Characterisation of the trust-region step and its secular equation

1. The result

Let g and H be the gradient and the Hessian of the energy at the current geometry, with g a real vector of n components and H a real symmetric matrix. A step s is sought that minimises

m(s) = g·s + ½ s·Hs   subject to |s| ≤ D,   (1)

where |s| is the Euclidean norm and D > 0 is the trust radius. H + μ stands for H plus μ times the unit matrix. The eigenvalues of H are hᵢ, the smallest is h_min, the orthonormal eigenvectors are vᵢ, and gᵢ = vᵢ·g, sᵢ = vᵢ·s.

Part A. A step s with |s| ≤ D solves (1) if and only if a number μ exists with

(H + μ)s = −g,   (2)
H + μ positive semidefinite,   (3)
μ ≥ 0 and μ(D − |s|) = 0.   (4)

Part B. Put L = max(0, −h_min) and, for μ > L,

φ(μ) = Σᵢ gᵢ²/(hᵢ + μ)².   (5)

Let φ(L+) be the limit of φ as μ falls to L; it may be infinite.

Case B1: φ(L+) > D². Then μ is the single root of the secular equation φ(μ) = D² on μ > L, and s = −(H + μ)⁻¹g is the single solution, with |s| = D.

Case B2: φ(L+) ≤ D². Then μ = L, and the solutions are s = p + u with

p = −Σ gᵢvᵢ/(hᵢ + L), summed over the modes with gᵢ ≠ 0,   (H + L)u = 0.   (6)

For h_min > 0 this gives u = 0 and the Newton step. For h_min = 0 any u with |p|² + |u|² ≤ D² is allowed. For h_min < 0 the length of u is fixed by |p|² + |u|² = D². This last situation is the hard case. It requires two things: g is orthogonal to every lowest mode, since otherwise φ(L+) is infinite, and p fits inside the trust region.

2. First derivation: an exact difference and a reflection

Step 1, the identity. Suppose s* and μ satisfy (2). Substitute g = −(H + μ)s* into m and write H = (H + μ) − μ. Then for every s

m(s) − m(s*) = −s*·(H + μ)(s − s*) + ½ s·(H + μ)s − ½ s*·(H + μ)s* − ½μ(|s|² − |s*|²).

The terms with H + μ form a complete square:

m(s) − m(s*) = ½ (s − s*)·(H + μ)(s − s*) + ½μ(|s*|² − |s|²).   (7)

Step 2, sufficiency. Let s* with |s*| ≤ D satisfy (2) to (4), and let |s| ≤ D. The first term of (7) is nonnegative by (3). The second vanishes if μ = 0. If μ > 0, then |s*| = D ≥ |s| by (4), and the second term is nonnegative too. Hence m(s) ≥ m(s*).

Step 3, first-order necessity. Let s* solve (1). If |s*| < D, then m(s* + td) has a local minimum at t = 0 for every direction d. Its first derivative gives g + Hs* = 0 and its second gives d·Hd ≥ 0, so (2) to (4) hold with μ = 0.

If |s*| = D, put q = g + Hs*. Every d with d·s* < 0 points into the ball, so q·d ≥ 0. For a tangent d, with d·s* = 0, apply this to d − εs* and let ε fall to 0; the result is q·d ≥ 0. The same holds for −d, so q·d = 0. Thus q is orthogonal to all tangents and has the form q = −μs*, which is (2). The choice d = −s* gives μD² ≥ 0, so μ ≥ 0, and (4) holds because |s*| = D.

Step 4, curvature on the boundary. It remains to prove (3) when |s*| = D. Take any w with w·s* ≠ 0 and reflect s* in the plane orthogonal to w:

s = s* − 2 [(w·s*)/(w·w)] w.

A reflection keeps the length, so |s| = D and s is allowed. The second term of (7) vanishes, and

0 ≤ m(s) − m(s*) = 2 [(w·s*)²/(w·w)²] w·(H + μ)w.

Hence w·(H + μ)w ≥ 0. If w·s* = 0, apply the inequality to w + εs* and let ε go to 0. This proves (3) for all directions and completes Part A.

Step 5, the secular equation. Let s satisfy Part A. Conditions (3) and (4) give μ ≥ L.

If μ > L, then H + μ is invertible and μ > 0. So s = −(H + μ)⁻¹g and |s| = D, which is φ(μ) = D². Since D > 0, g is not zero and φ is strictly decreasing. Therefore φ(L+) > D².

If μ = L, the components of (2) are (hᵢ + L)sᵢ = −gᵢ. They force gᵢ = 0 wherever hᵢ + L = 0, and s = p + u as in (6). The vectors p and u are orthogonal, and |p|² = φ(L+). Therefore φ(L+) ≤ |s|² ≤ D².

The two possibilities exclude each other and match B1 and B2. Solutions exist in both. In B1, φ is continuous and tends to 0 for large μ, so it passes through D² once, and the resulting s satisfies (2) to (4). In B2, the listed steps satisfy (2) to (4) by construction. Step 2 makes them minimisers.

3. Second derivation: a convex problem in the squared components

Step 1, change of variables. In the eigenbasis m(s) = Σᵢ (gᵢsᵢ + ½hᵢsᵢ²). Put yᵢ = sᵢ². Since gᵢsᵢ ≥ −|gᵢ|√yᵢ,

m(s) ≥ F(y) = Σᵢ (−|gᵢ|√yᵢ + ½hᵢyᵢ),   (8)

with equality if and only if gᵢsᵢ = −|gᵢ||sᵢ| for all i. Every y with yᵢ ≥ 0 is reached by some s with these signs. So s solves (1) if and only if it has these signs and y minimises F on yᵢ ≥ 0, Σyᵢ ≤ D².

The function −√y is convex and the terms hᵢyᵢ are linear, so F is convex whatever the signs of the hᵢ. The constraint is linear, and y = 0 satisfies it strictly.

Step 2, the multiplier. By the Lagrange multiplier theorem for convex problems with a strictly feasible point, an allowed y minimises F if and only if some μ ≥ 0 exists such that μ(D² − Σyᵢ) = 0 and y minimises, over all yᵢ ≥ 0,

Λ(y, μ) = F(y) + ½μ(Σyᵢ − D²).   (9)

This problem separates into the terms −|gᵢ|√yᵢ + ½kᵢyᵢ with kᵢ = hᵢ + μ.

For gᵢ ≠ 0 and kᵢ ≤ 0 the term is unbounded below. For gᵢ ≠ 0 and kᵢ > 0 it equals

½kᵢ(√yᵢ − |gᵢ|/kᵢ)² − gᵢ²/(2kᵢ),   (10)

with its minimum at √yᵢ = |gᵢ|/kᵢ. For gᵢ = 0 a minimum exists if and only if kᵢ ≥ 0; it lies at yᵢ = 0 for kᵢ > 0, and any yᵢ ≥ 0 serves for kᵢ = 0.

Together with the signs from Step 1, these alternatives say precisely that kᵢ ≥ 0 and kᵢsᵢ = −gᵢ for every i. These are (3) and (2). The condition μ(D² − |s|²) = 0 is (4), because D² − |s|² = (D − |s|)(D + |s|) and D + |s| > 0. This is Part A, with both directions obtained at once.

Step 3, the secular equation as a stationarity condition. Let Q(μ) be the minimum of Λ over y. From (10), for μ > L,

Q(μ) = −½ Σᵢ gᵢ²/(hᵢ + μ) − ½μD²,   dQ/dμ = ½[φ(μ) − D²].   (11)

At μ = L, Q takes its limiting value, which is −∞ if a mode with hᵢ + L = 0 has gᵢ ≠ 0. For 0 ≤ μ < L it is −∞.

F is continuous on a closed bounded set, so a minimiser y exists, and with it a multiplier μ. For this pair Q(μ) = Λ(y, μ) = F(y). For any other μ′ ≥ 0, Q(μ′) ≤ Λ(y, μ′) ≤ F(y). The multiplier therefore maximises Q.

If φ(L+) > D², then g ≠ 0 and φ decreases strictly to 0. Q first rises and then falls, and its single maximum is the root of φ(μ) = D². If φ(L+) ≤ D², then φ(μ) < D² for all μ > L, so Q falls from the start and μ = L. The components with gᵢ ≠ 0 then form p. Those with kᵢ = 0 are free and form u, whose length is restricted by |s| ≤ D and μ(D² − |s|²) = 0. This is Part B.

4. What each route assumes

Both routes assume finite dimension, a real symmetric H, D > 0 and the Euclidean norm. Neither assumes that H is positive definite or invertible.

The first route proves Part A without diagonalising H. It uses derivatives along straight lines and the fact that a reflection maps the boundary sphere onto itself. The eigenbasis enters in Part B. Existence of a minimiser follows from the construction.

The second route assumes the spectral theorem from the start, because H and the norm must be diagonal in the same basis. It also assumes the convex multiplier theorem with a strictly feasible point, and the existence of a minimum of a continuous function on a closed bounded set. In return, the secular equation appears as the maximum condition of a concave function of one variable.

5. A stretched diatomic molecule as a Morse model

Two equal atoms at R₁ and R₂ have the energy U(r), r = |R₂ − R₁|, with

U(r) = ε(1 − z)²,   z = exp[−a(r − r₀)],
U′ = 2aεz(1 − z),   U″ = 2a²εz(2z − 1).

The assumed parameters are ε = 10 eV, a = 2.7 Å⁻¹ and r₀ = 1.1 Å; the numbers below belong to this model. The inflection point z = ½ lies at r₀ + (ln 2)/a = 1.36 Å.

Let e be the unit vector from atom 1 to atom 2 and f a unit vector normal to it. The stretching mode is b = (−e, e)/√2, and a rotational mode is c = (−f, f)/√2. An amplitude t in either mode changes R₂ − R₁ by t√2. The second derivatives of U along e and f are U″ and U′/r, so the Cartesian Hessian has the eigenvalue 2U″ for b, 2U′/r for each of the two rotations, and 0 for the three translations. The gradient is g = √2 U′b.

Beyond the inflection point U′ > 0 and U″ < 0. The lowest mode is b and g lies along it, so case B1 applies for every D. The secular equation has one nonzero term:

2U′²/(2U″ + μ)² = D²,   μ = √2 U′/D − 2U″,   s = −Db.

The bond shortens by D√2 to first order, and exactly so here because the step lies along the bond and D√2 < r. The Newton step changes r by −U′/U″ > 0 and lengthens the bond.

At r = 1.6 Å with D = 0.1 Å:

2U″ = −36.4 eV/Å²
√2 U′ = 14.7 eV/Å
μ = 183 eV/Å²
change of r, trust-region step: −0.141 Å
change of r, Newton step: 0.570 Å
change of m, trust-region step: −1.65 eV
change of U, trust-region step: −1.64 eV
change of U, Newton step: 3.43 eV

The trust-region step lowers the energy and the Newton step raises it.

The same molecule shows the hard case when it is compressed. For r < r₀, U′ < 0 and U″ > 0. The rotations now have the lowest eigenvalue, 2U′/r < 0, and g is orthogonal to them. At μ = −2U′/r equation (6) gives

p = −√2 U′b/(2U″ − 2U′/r).

At r = 1.0 Å and the same D, |p| = 0.0468 Å, which is less than D. A rotational displacement of length |u| = √(D² − |p|²) = 0.0884 Å must be added, in any direction within the two rotational modes. The new bond length is

√[(r + √2 |p|)² + 2|u|²] = 1.07 Å.

The straight rotational displacement lengthens the compressed bond, and this is the origin of its negative curvature.

Step 5 of the first derivation, the secular equation, is drawn here for the Morse model as √φ against μ, for the stretched molecule at r = 1.6 Å and the compressed one at r = 1.0 Å, with D = 0.1 Å. The stretched curve crosses D once, at μ = 183 eV/Å², as in case B1. The compressed curve, which begins just above its L = 43.9 eV/Å², stays below D, so the secular equation has no root there and the rotational displacement u must supply the missing length.

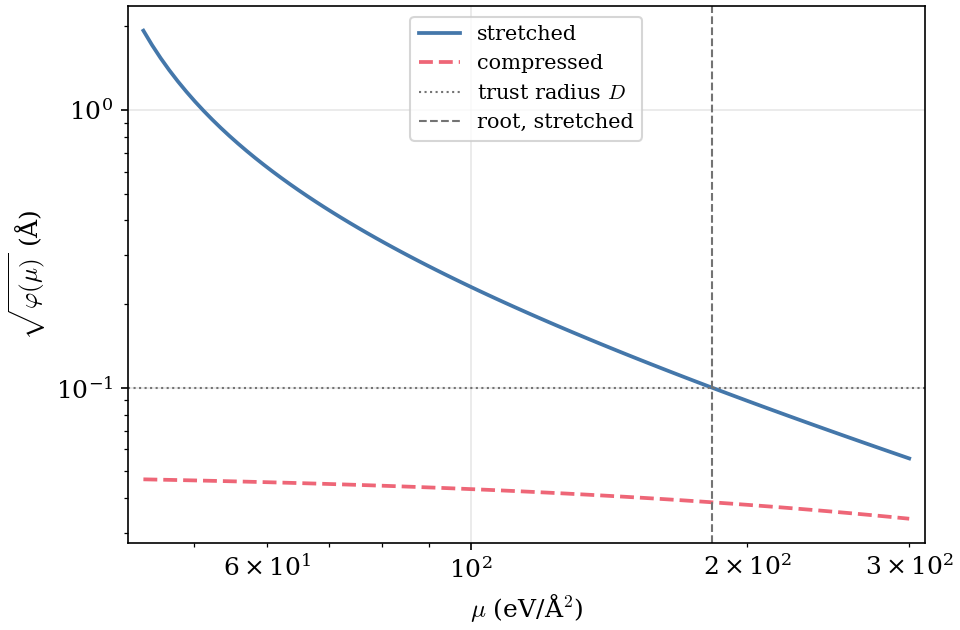

